# Hydrogenic image-potential states at a hard wall

An electron outside a polarisable half-space is attracted by the polarisation it induces. If it cannot enter the medium, its motion normal to the surface has bound states. We derive the potential, the levels, the normalised wave functions and the mean heights, and evaluate them for a model of solid hydrogen.

## 1. Premises and conventions

SI units are used. The electron has charge $-e$, with $e>0$, and mass $m=m_e$. The $z$ axis is normal to the surface and points into the vacuum; $\mathbf r_\parallel$ is the position parallel to the surface.

- **P1, geometry.** The region $z>0$ is vacuum. The region $z<0$ holds a homogeneous, isotropic, linear dielectric of relative permittivity $\varepsilon>1$, with no free charge. The interface is flat, sharp and fixed.
- **P2, response.** The polarisation follows the electron without delay and is given by electrostatics with the constant $\varepsilon$. The resulting electrostatic energy is the electron's potential energy at every $z>0$.
- **P3, particle.** There is one electron. It obeys the nonrelativistic Schrödinger equation, with no spin-dependent term.
- **P4, hard wall.** The wave function vanishes for $z\le 0$ and is continuous at $z=0$.

These premises are the range of validity of the results. The zero of energy is an electron at rest at $z\to\infty$. A bound state means a solution for the normal motion that is square integrable and has negative energy.

Define the Coulomb constant $g$, the Bohr radius and the Rydberg energy by

$$
g=\frac{e^2}{4\pi\varepsilon_0},\qquad a_0=\frac{\hbar^2}{mg},\qquad \mathrm{Ry}=\frac{\hbar^2}{2ma_0^2}=\frac{g}{2a_0}.
$$

The medium is fixed (P1), so $m$ is the electron mass and no reduced mass enters.

## 2. The image potential

**Trial potential.** Put a point charge $q$ on the $z$ axis at height $d>0$. The electrostatic potential $\phi$ obeys Poisson's equation with this source for $z>0$ and Laplace's equation for $z<0$, and it vanishes at infinity. The distances from the charge and from its mirror point are

$$
R_1=\sqrt{r_\parallel^2+(z-d)^2},\qquad R_2=\sqrt{r_\parallel^2+(z+d)^2}.
$$

Try

$$
\phi_>=\frac{1}{4\pi\varepsilon_0}\left(\frac{q}{R_1}+\frac{q'}{R_2}\right)\quad(z>0),\qquad
\phi_<=\frac{1}{4\pi\varepsilon_0}\frac{q''}{R_1}\quad(z<0).
$$

The term in $q'$ is singular at a point below the surface, and the term in $q''$ at a point above it. Each is therefore harmonic in the region where it is used, and the field equations hold for any $q'$ and $q''$.

**Matching.** The interface carries no free charge, so $\phi$ and the normal component of the displacement are continuous:

$$
\phi_>=\phi_<,\qquad \partial_z\phi_>=\varepsilon\,\partial_z\phi_<\qquad(z=0).
$$

On the interface $R_1=R_2=R=(r_\parallel^2+d^2)^{1/2}$, while $\partial_zR_1^{-1}=d/R^3$ and $\partial_zR_2^{-1}=-d/R^3$. The two conditions become $q+q'=q''$ and $q-q'=\varepsilon q''$, with the solution

$$
q'=-\frac{\varepsilon-1}{\varepsilon+1}\,q,\qquad q''=\frac{2}{\varepsilon+1}\,q. \tag{1}
$$

All conditions are now met. By the uniqueness theorem of electrostatics the trial potential is the solution.

**Induced charge.** A homogeneous linear dielectric without free charge has no polarisation charge in its volume. The surface density follows from Gauss's law as the jump of the normal field:

$$
\sigma=\varepsilon_0\left(\partial_z\phi_<-\partial_z\phi_>\right)_{z=0}=\frac{q'd}{2\pi R^3}.
$$

Its integral over the plane is $q'$, opposite in sign to $q$.

**Force.** By symmetry the force of this layer on $q$ is along $z$. A ring of radius $r_\parallel$ contributes its Coulomb force times the direction cosine $d/R$:

$$
F_z=\frac{q}{4\pi\varepsilon_0}\int_0^\infty\frac{\sigma d}{R^3}\,2\pi r_\parallel\,dr_\parallel
=\frac{qq'd^2}{4\pi\varepsilon_0}\int_0^\infty\frac{r_\parallel\,dr_\parallel}{(r_\parallel^2+d^2)^3}
=\frac{qq'}{4\pi\varepsilon_0(2d)^2}.
$$

This equals the force of a point charge $q'$, the image, at distance $2d$. With $q=-e$ and Eq. (1),

$$
F_z(d)=-\frac{Qg}{d^2},\qquad Q=\frac{\varepsilon-1}{4(\varepsilon+1)}. \tag{2}
$$

Since $\varepsilon>1$, we have $0<Q<1/4$ and the force points towards the surface.

**Potential energy.** The potential energy is the work done against this force in bringing the electron from infinity to height $z$:

$$
V(z)=\int_z^\infty F_z(z')\,dz'=-\frac{Qg}{z}=-\frac{Qe^2}{4\pi\varepsilon_0z}. \tag{3}
$$

The same value follows from building up the charge at fixed height. The induced potential at the charge, $\phi_{\rm ind}=q'/(8\pi\varepsilon_0z)$, grows in proportion to the charge already present, so the work is $\tfrac12q\phi_{\rm ind}=-Qg/z$. The factor $1/4$ in $Q$ thus has two sources: $1/2$ from the distance $2z$ to the image, and $1/2$ because the image is induced by the charge on which it acts.

## 3. Separation and scaling

The potential does not depend on $\mathbf r_\parallel$, so the parallel momentum $\hbar\mathbf K$ is conserved. Write the wave function and the total energy as

$$
\Psi=e^{i\mathbf K\cdot\mathbf r_\parallel}\,\psi(z),\qquad E_{\rm tot}=E+\frac{\hbar^2K^2}{2m}.
$$

By P3 and P4 the normal motion obeys

$$
-\frac{\hbar^2}{2m}\psi''-\frac{Qg}{z}\,\psi=E\psi\quad(z>0),\qquad \psi(0)=0,\qquad\int_0^\infty|\psi|^2dz=1. \tag{4}
$$

The medium enters through the product $Qg$. Replacing $g$ by $Qg$ in the definitions of $a_0$ and $\mathrm{Ry}$ gives the scales of length and energy:

$$
a=\frac{\hbar^2}{mQg}=\frac{a_0}{Q},\qquad E_*=\frac{\hbar^2}{2ma^2}=\frac{Qg}{2a}=Q^2\,\mathrm{Ry}. \tag{5}
$$

Put $\xi=z/a$ and divide Eq. (4) by $E_*$:

$$
-\frac{d^2\psi}{d\xi^2}-\frac{2}{\xi}\,\psi=\frac{E}{E_*}\,\psi .
$$

No parameter of the medium remains. Every level is therefore proportional to $Q^2$, and every length to $1/Q$.

For $E<0$ define a real number $\nu>0$ and a new variable $\rho$ by

$$
E=-\frac{E_*}{\nu^2},\qquad \rho=\frac{2\xi}{\nu}=\frac{2z}{\nu a}.
$$

Then $d^2/d\xi^2=(4/\nu^2)\,d^2/d\rho^2$ and $2/\xi=4/(\nu\rho)$. Multiplication by $-\nu^2/4$ gives

$$
\frac{d^2\psi}{d\rho^2}+\left(\frac{\nu}{\rho}-\frac14\right)\psi=0. \tag{6}
$$

## 4. The solution that vanishes at the wall

**Substitution.** At large $\rho$ the bracket in Eq. (6) tends to $-1/4$, for which the decaying solution is $e^{-\rho/2}$. At the wall $\psi$ must vanish. Take out both factors by writing $\psi=\rho\,e^{-\rho/2}w(\rho)$; this is no restriction, since the prefactor has no zero for $\rho>0$. With primes on $w$ denoting $d/d\rho$,

$$
\frac{d^2\psi}{d\rho^2}=e^{-\rho/2}\left[\rho w''+(2-\rho)w'+\left(\frac{\rho}{4}-1\right)w\right].
$$

The second term of Eq. (6) is $e^{-\rho/2}(\nu-\rho/4)w$. The terms in $\rho w/4$ cancel and leave

$$
\rho w''+(2-\rho)w'+(\nu-1)w=0. \tag{7}
$$

**Power series.** Insert $w=\sum_{k\ge0}c_k\rho^k$ with $c_0=1$. The coefficient of $\rho^k$ must vanish:

$$
k(k+1)c_{k+1}+2(k+1)c_{k+1}-kc_k+(\nu-1)c_k=0,
$$

so that

$$
c_{k+1}=\frac{k+1-\nu}{(k+1)(k+2)}\,c_k. \tag{8}
$$

The factor multiplying $c_k$ tends to zero as $k\to\infty$, so the series converges for all $\rho$. For every $\nu$ it gives a solution of Eq. (6),

$$
f(\rho)=\rho\,e^{-\rho/2}\sum_{k\ge0}c_k\rho^k=\rho+O(\rho^2),
$$

which vanishes at the wall.

**The second solution.** Choose $\rho_0>0$ so small that $f$ has no zero in $0<\rho\le\rho_0$. Reduction of order gives a second solution on this interval,

$$
\tilde f(\rho)=f(\rho)\int_\rho^{\rho_0}\frac{d\rho'}{f(\rho')^2}.
$$

The Wronskian $f\tilde f'-f'\tilde f$ equals $-1$, so the two are independent and every solution is a combination $Af+B\tilde f$. Near the wall $1/f^2=\rho^{-2}+O(\rho^{-1})$. The integral is then $1/\rho+O(|\ln\rho|)$, and

$$
\lim_{\rho\to0}\tilde f(\rho)=1.
$$

Hence $\psi(0)=B$, and P4 requires $B=0$. Two consequences follow.

- The function $\tilde f$ is bounded, and thus square integrable, near the wall. It is excluded by the boundary condition P4, which is a premise independent of normalisability.
- At each energy the allowed solution is unique up to a factor. The levels of the normal motion are nondegenerate.

## 5. Quantisation

It remains to find the values of $\nu$ for which $f$ is square integrable at infinity.

**Case 1: $\nu$ is not a positive integer.** The numerator in Eq. (8) does not vanish for any $k$, so all $c_k$ are nonzero. Use the identity

$$
\frac{k+1-\nu}{k+2}-\frac34=\frac{k-4\nu-2}{4(k+2)}
$$

and choose an integer $k_0>4\nu+2$. For $k\ge k_0$ the right side is positive, and Eq. (8) gives

$$
\frac{c_{k+1}}{c_k}>\frac{3}{4(k+1)}.
$$

From $k_0$ onwards the coefficients therefore share one sign. By induction they obey $|c_k|\ge C\,(3/4)^k/k!$, where the constant $C>0$ is fixed by equality at $k=k_0$. Summing these terms, and collecting all terms with $k<k_0$ in a polynomial $P$,

$$
|w(\rho)|\ge C\,e^{3\rho/4}-P(\rho).
$$

It follows that $|f|\ge\rho\,[\,Ce^{\rho/4}-P(\rho)e^{-\rho/2}\,]$, which grows without bound. There is no bound state at such a $\nu$.

**Case 2: $\nu=n$, a positive integer.** The numerator in Eq. (8) vanishes at $k=n-1$. Then $c_n$ and all later coefficients are zero, and $w$ is a polynomial of degree $n-1$. The function $f$ is a polynomial times $e^{-\rho/2}$ and is square integrable.

The two cases cover all $\nu>0$. The complete set of bound levels is

$$
\boxed{E_n=-\frac{Q^2\,\mathrm{Ry}}{n^2}},\qquad n=1,2,3,\dots \tag{9}
$$

There are infinitely many levels for every $\varepsilon>1$, and they accumulate at $E=0$. The lowest is $-E_*$, which is finite although $V$ is unbounded below. Each level is the bottom of a two-dimensional band, $E_{\rm tot}=E_n+\hbar^2K^2/2m$.

## 6. Wave functions

**The polynomials.** Iterating Eq. (8) with $\nu=n$ gives

$$
c_k=\frac{(-1)^k\,(n-1)!}{(n-1-k)!\;k!\;(k+1)!},\qquad 0\le k\le n-1.
$$

We use the convention in which the associated Laguerre polynomial is

$$
L^{(1)}_{n-1}(\rho)=\sum_{k=0}^{n-1}\binom{n}{k+1}\frac{(-\rho)^k}{k!},\qquad L^{(1)}_{n-1}(0)=n. \tag{10}
$$

Comparison of coefficients shows that $w=L^{(1)}_{n-1}/n$. With a constant $N_n$, chosen real and positive,

$$
\psi_n=N_n\,\rho\,e^{-\rho/2}L^{(1)}_{n-1}(\rho),\qquad \rho=\frac{2z}{na}.
$$

The norm and the moments of $z$ all reduce to the integrals

$$
I_p=\int_0^\infty\rho^p\,e^{-\rho}\left[L^{(1)}_{n-1}(\rho)\right]^2d\rho,\qquad p=0,1,2,\dots
$$

**Generating function.** Multiply Eq. (10) by $t^{n-1}$ and sum over $n$. For $|t|<1$ the double sum converges absolutely, so the sum over $n$ may be done first. The binomial series gives $\sum_{n\ge k+1}\binom{n}{k+1}t^{n-1}=t^k/(1-t)^{k+2}$, and the remaining sum over $k$ is an exponential:

$$
G(\rho,t)=\sum_{n\ge1}L^{(1)}_{n-1}(\rho)\,t^{n-1}=\frac{1}{(1-t)^2}\exp\left(-\frac{\rho t}{1-t}\right).
$$

Integrate the product of two such functions with the weight $\rho^pe^{-\rho}$. The exponents combine through

$$
1+\frac{s}{1-s}+\frac{t}{1-t}=\frac{1-st}{(1-s)(1-t)}.
$$

With $\int_0^\infty\rho^pe^{-\lambda\rho}d\rho=p!/\lambda^{p+1}$ for $\lambda>0$,

$$
\int_0^\infty\rho^pe^{-\rho}\,G(\rho,s)\,G(\rho,t)\,d\rho=p!\,\frac{[(1-s)(1-t)]^{p-1}}{(1-st)^{p+1}}. \tag{11}
$$

For $|s|,|t|<1/3$ the series of absolute values is integrable as well, so the left side may be integrated term by term. Thus $I_p$ is the coefficient of $(st)^{n-1}$ on the right.

**Extracting the coefficient.** The denominator depends on the product $st$, so we need the terms of the numerator with equal powers of $s$ and $t$. For $p\ge1$ these are $\sum_j\binom{p-1}{j}^2(st)^j$. The coefficient of $(st)^l$ in $(1-st)^{-p-1}$ is $\binom{l+p}{p}$. Setting $l=n-1-j$,

$$
I_p=p!\sum_{j=0}^{p-1}\binom{p-1}{j}^2\binom{n-1-j+p}{p},
$$

where a binomial coefficient is zero if its upper entry is smaller than its lower one. Written out,

$$
\begin{aligned}
I_1&=n,\\
I_2&=(n+1)n+n(n-1)=2n^2,\\
I_3&=(n+2)(n+1)n+4(n+1)n(n-1)+n(n-1)(n-2)=6n^3,\\
I_4&=(n+3)(n+2)(n+1)n+9(n+2)(n+1)n(n-1)\\
&\quad+9(n+1)n(n-1)(n-2)+n(n-1)(n-2)(n-3)=4n^2(5n^2+1).
\end{aligned}
$$

For $p=0$ the equal-power terms of $[(1-s)(1-t)]^{-1}$ sum to $(1-st)^{-1}$. The coefficient is then that of $(st)^{n-1}$ in $(1-st)^{-2}$, so $I_0=n$.

**Normalisation.** Since $dz=(na/2)\,d\rho$, the norm is $N_n^2(na/2)I_2=N_n^2n^3a$. Setting it to one gives

$$
\boxed{\psi_n(z)=\frac{1}{\sqrt{n^3a}}\;\frac{2z}{na}\;e^{-z/na}\,L^{(1)}_{n-1}\!\left(\frac{2z}{na}\right)},\qquad z\ge0. \tag{12}
$$

In terms of $\xi=z/a$ the first three functions are

$$
\begin{aligned}
\psi_1&=\frac{2}{\sqrt a}\,\xi\,e^{-\xi},\\
\psi_2&=\frac{1}{\sqrt{2a}}\,\xi\left(1-\frac{\xi}{2}\right)e^{-\xi/2},\\
\psi_3&=\frac{2}{\sqrt{27a}}\,\xi\left(1-\frac{2\xi}{3}+\frac{2\xi^2}{27}\right)e^{-\xi/3}.
\end{aligned}
$$

**Orthogonality.** Multiply Eq. (4) for $\psi_n$ by $\psi_{n'}$, subtract the same expression with the indices exchanged, and integrate:

$$
(E_n-E_{n'})\int_0^\infty\psi_{n'}\psi_n\,dz=-\frac{\hbar^2}{2m}\Big[\psi_{n'}\psi_n'-\psi_n\psi_{n'}'\Big]_0^\infty=0.
$$

The bracket vanishes at the wall by P4 and at infinity by the exponential decay. The functions (12) are therefore orthonormal.

## 7. Mean height and width

For an integer $p\ge-2$, the change of variable to $\rho$ gives

$$
\langle z^p\rangle_n=\int_0^\infty z^p\,\psi_n^2\,dz=\left(\frac{na}{2}\right)^p\frac{I_{p+2}}{I_2}.
$$

For $p=1$ the ratio is $I_3/I_2=3n$, so

$$
\boxed{\langle z\rangle_n=\frac32\,n^2a=\frac{3n^2a_0}{2Q}}. \tag{13}
$$

The cases $p=2$, $-1$ and $-2$ give

$$
\langle z^2\rangle_n=\frac{n^2(5n^2+1)}{2}\,a^2,\qquad
\left\langle\frac1z\right\rangle_n=\frac{1}{n^2a},\qquad
\left\langle\frac{1}{z^2}\right\rangle_n=\frac{2}{n^3a^2}. \tag{14}
$$

The root-mean-square width is

$$
\Delta z_n=\sqrt{\langle z^2\rangle_n-\langle z\rangle_n^2}=\frac{na}{2}\sqrt{n^2+2}. \tag{15}
$$

The classical turning point $z_n^{\rm t}$ is defined by $V(z_n^{\rm t})=E_n$. With $Qg=2E_*a$ from Eq. (5),

$$
z_n^{\rm t}=2n^2a,\qquad \langle z\rangle_n=\tfrac34\,z_n^{\rm t}. \tag{16}
$$

**Ground state.** The density $\psi_1^2=(4/a)\,\xi^2e^{-2\xi}$ has its maximum where $2\xi-2\xi^2=0$ with $\xi>0$, that is, at $z=a$. The mean height is $3/2$ times this most probable height. Two integrations by parts give the probability of finding the electron within a distance $b$ of the wall:

$$
W(b)=\int_0^{\beta}4\xi^2e^{-2\xi}\,d\xi=1-\left(1+2\beta+2\beta^2\right)e^{-2\beta},\qquad\beta=\frac ba. \tag{17}
$$

At the turning point $\beta=2$. The probability of lying beyond it is $13\,e^{-4}$, or 0.238, for every $\varepsilon>1$.

## 8. Consequences

**Relation to the hydrogen atom.** For a spherically symmetric function $\Phi=\chi(r)/r$ in three dimensions, $\nabla^2\Phi=\chi''/r$ at $r>0$. In the potential $-Qg/r$ the function $\chi$ therefore obeys the differential equation (4), and a finite $\Phi(0)$ requires $\chi(0)=0$. The two boundary-value problems are identical. The $\psi_n$ are the reduced radial functions of the $s$ states of a one-electron atom with a fixed nucleus of charge $Qe$.

**Kinetic and potential energy.** From Eqs. (3), (5) and (14),

$$
\langle V\rangle_n=-\frac{Qg}{n^2a}=2E_n,\qquad \langle T\rangle_n=E_n-\langle V\rangle_n=-E_n,
$$

where $T$ is the kinetic energy of the normal motion. Hence $2\langle T\rangle_n=-\langle V\rangle_n$, the virial relation for a potential proportional to $1/z$.

**Force balance at the wall.** Multiply Eq. (4) by $2\psi_n'$ and integrate from $0$ to $\infty$. The kinetic term is a total derivative. The term $(V-E_n)(\psi_n^2)'$ is integrated by parts, and its boundary value vanishes because $V\psi_n^2$ is proportional to $z$ near the wall. The result is

$$
\frac{\hbar^2}{2m}\,\psi_n'(0)^2=\left\langle\frac{dV}{dz}\right\rangle_n=Qg\left\langle\frac1{z^2}\right\rangle_n .
$$

Equations (10) and (12) give $\psi_n'(0)=2/(na)^{3/2}$, so the left side is $4E_*/(n^3a)$. Equation (14) gives the same value for the right side. The mean momentum is constant in a stationary state, so this is the outward force by which the wall balances the mean image attraction.

**The lowest transition.** A uniform electric field along $z$ couples to the electron through $z$ and conserves $\mathbf K$. The parallel kinetic energy then cancels from the transition energy, and

$$
\hbar\omega_{21}=E_2-E_1=\tfrac34\,Q^2\,\mathrm{Ry}. \tag{18}
$$

The matrix element for this transition is

$$
z_{12}=\sqrt2\,a\int_0^\infty\xi^3\left(1-\frac\xi2\right)e^{-3\xi/2}\,d\xi
=\sqrt2\,a\left(\frac{32}{27}-\frac{128}{81}\right)=-\frac{32\sqrt2}{81}\,a. \tag{19}
$$

It is nonzero, so the transition is dipole allowed for a field normal to the surface.

**Shift in a static field.** Add a uniform static field $\mathcal E\ge0$ along $+z$ in the vacuum. By the linearity in P1 it adds $e\mathcal Ez$ to $V$, which presses the electron towards the wall. The levels are nondegenerate, so first-order perturbation theory gives the initial slopes

$$
\left.\frac{dE_n}{d\mathcal E}\right|_{\mathcal E\to0^+}=e\langle z\rangle_n=\frac32\,n^2ea,\qquad
\left.\frac{d(\hbar\omega_{21})}{d\mathcal E}\right|_{\mathcal E\to0^+}=\frac92\,ea. \tag{20}
$$

These slopes are positive: the wall confines each state to $z>0$, so that $\langle z\rangle_n>0$, and the upper state of the transition lies farther out than the lower one.

## 9. Dependence on the permittivity

Differentiating Eq. (2) gives $dQ/d\varepsilon=1/[2(\varepsilon+1)^2]$, which is positive. A larger permittivity therefore binds the electron more strongly and closer to the wall. From Eqs. (9) and (13),

$$
\frac{d\ln|E_n|}{d\ln\varepsilon}=\frac{4\varepsilon}{\varepsilon^2-1},\qquad
\frac{d\ln\langle z\rangle_n}{d\ln\varepsilon}=-\frac{2\varepsilon}{\varepsilon^2-1}. \tag{21}
$$

The permittivity cancels from the product

$$
|E_n|\,\langle z\rangle_n^2=\frac{9n^2\hbar^2}{8m},
$$

so the binding energy of a given level fixes its mean height.

**Ideal metal.** As $\varepsilon\to\infty$, Eq. (1) gives $q'\to-q$ and $q''\to0$. The potential then vanishes throughout $z\le0$, which is the boundary condition of a grounded perfect conductor. With the hard wall P4 retained,

$$
Q=\frac14,\qquad a=4a_0,\qquad E_n=-\frac{\mathrm{Ry}}{16\,n^2},\qquad\langle z\rangle_n=6n^2a_0. \tag{22}
$$

The binding energy is 0.850 eV divided by $n^2$, and the mean height is 0.318 nm times $n^2$. Since $Q$ increases with $\varepsilon$, these values bound the binding energy from above and the mean height from below for every dielectric that satisfies the premises.

## 10. Illustration: an electron above a model of solid hydrogen

Represent solid hydrogen by a half-space that satisfies P1 to P4, with an assumed hard wall and an assumed relative permittivity of 1.3. All numbers in this section belong to this model.

**Scales.** Equation (2) gives a coupling $Q$ of 0.0326. The Bohr radius is 0.05292 nm and the Rydberg energy is 13.61 eV. By Eq. (5) the length $a$ is then 1.62 nm and the energy $E_*$ is 14.5 meV, which corresponds to a temperature $E_*/k_B$ of 168 K.

**Levels.** Equations (9), (13), (15) and (16) give:

| $n$ | $E_n$ (meV) | $\langle z\rangle_n$ (nm) | $\Delta z_n$ (nm) | $z_n^{\rm t}$ (nm) |
|---|---|---|---|---|
| 1 | −14.5 | 2.43 | 1.41 | 3.25 |
| 2 | −3.62 | 9.74 | 3.98 | 13.0 |
| 3 | −1.61 | 21.9 | 8.07 | 29.2 |

Compared with the ideal metal of Eq. (22), each binding energy is smaller by the factor $1/(4Q)^2$, here 58.8. Each mean height is larger by the factor $1/(4Q)$, here 7.67.

The wave functions of Eq. (12) give the densities $\psi_n^2$ plotted for these three levels, at the assumed permittivity of 1.3, for which $a$ is 1.62 nm. Each density vanishes at the wall and has $n-1$ further zeros, and its outermost maximum is the highest. The vertical lines mark the mean heights of Eq. (13), which grow as $n^2$, from 2.43 nm in the ground state to 21.9 nm for $n=3$.

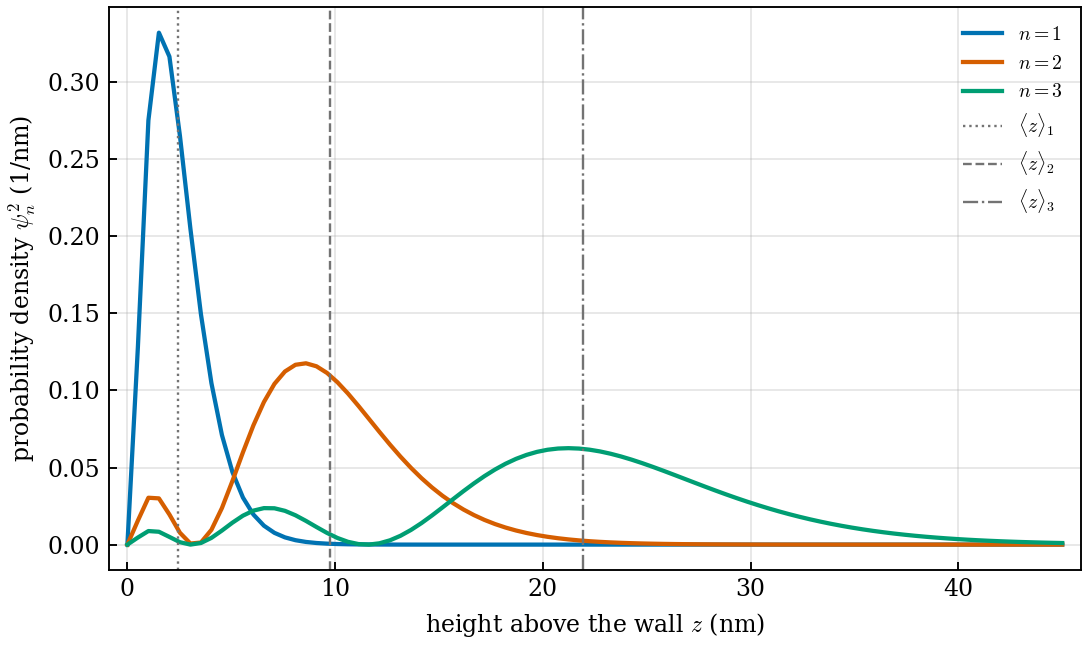

**Ground state.** The density peaks at 1.62 nm above the surface, and the mean height is 46 Bohr radii. By Eq. (17) the probability of finding the electron within 0.5 nm of the wall is 2.5 %.

**Lowest transition.** By Eq. (18) the transition energy is 10.9 meV, and the frequency $\omega_{21}/2\pi$ is 2.62 THz. By Eq. (19) the matrix element has magnitude 0.907 nm. By Eq. (20) a static field pressing the electron towards the wall raises the frequency at an initial rate of 177 MHz per V/cm.

**Sensitivity to the assumed permittivity.** The logarithmic derivatives in Eq. (21) are 7.54 for the binding energies and −3.77 for the mean heights. To first order, raising $\varepsilon$ by 1 % increases every binding energy by 7.5 % and lowers every mean height by 3.8 %.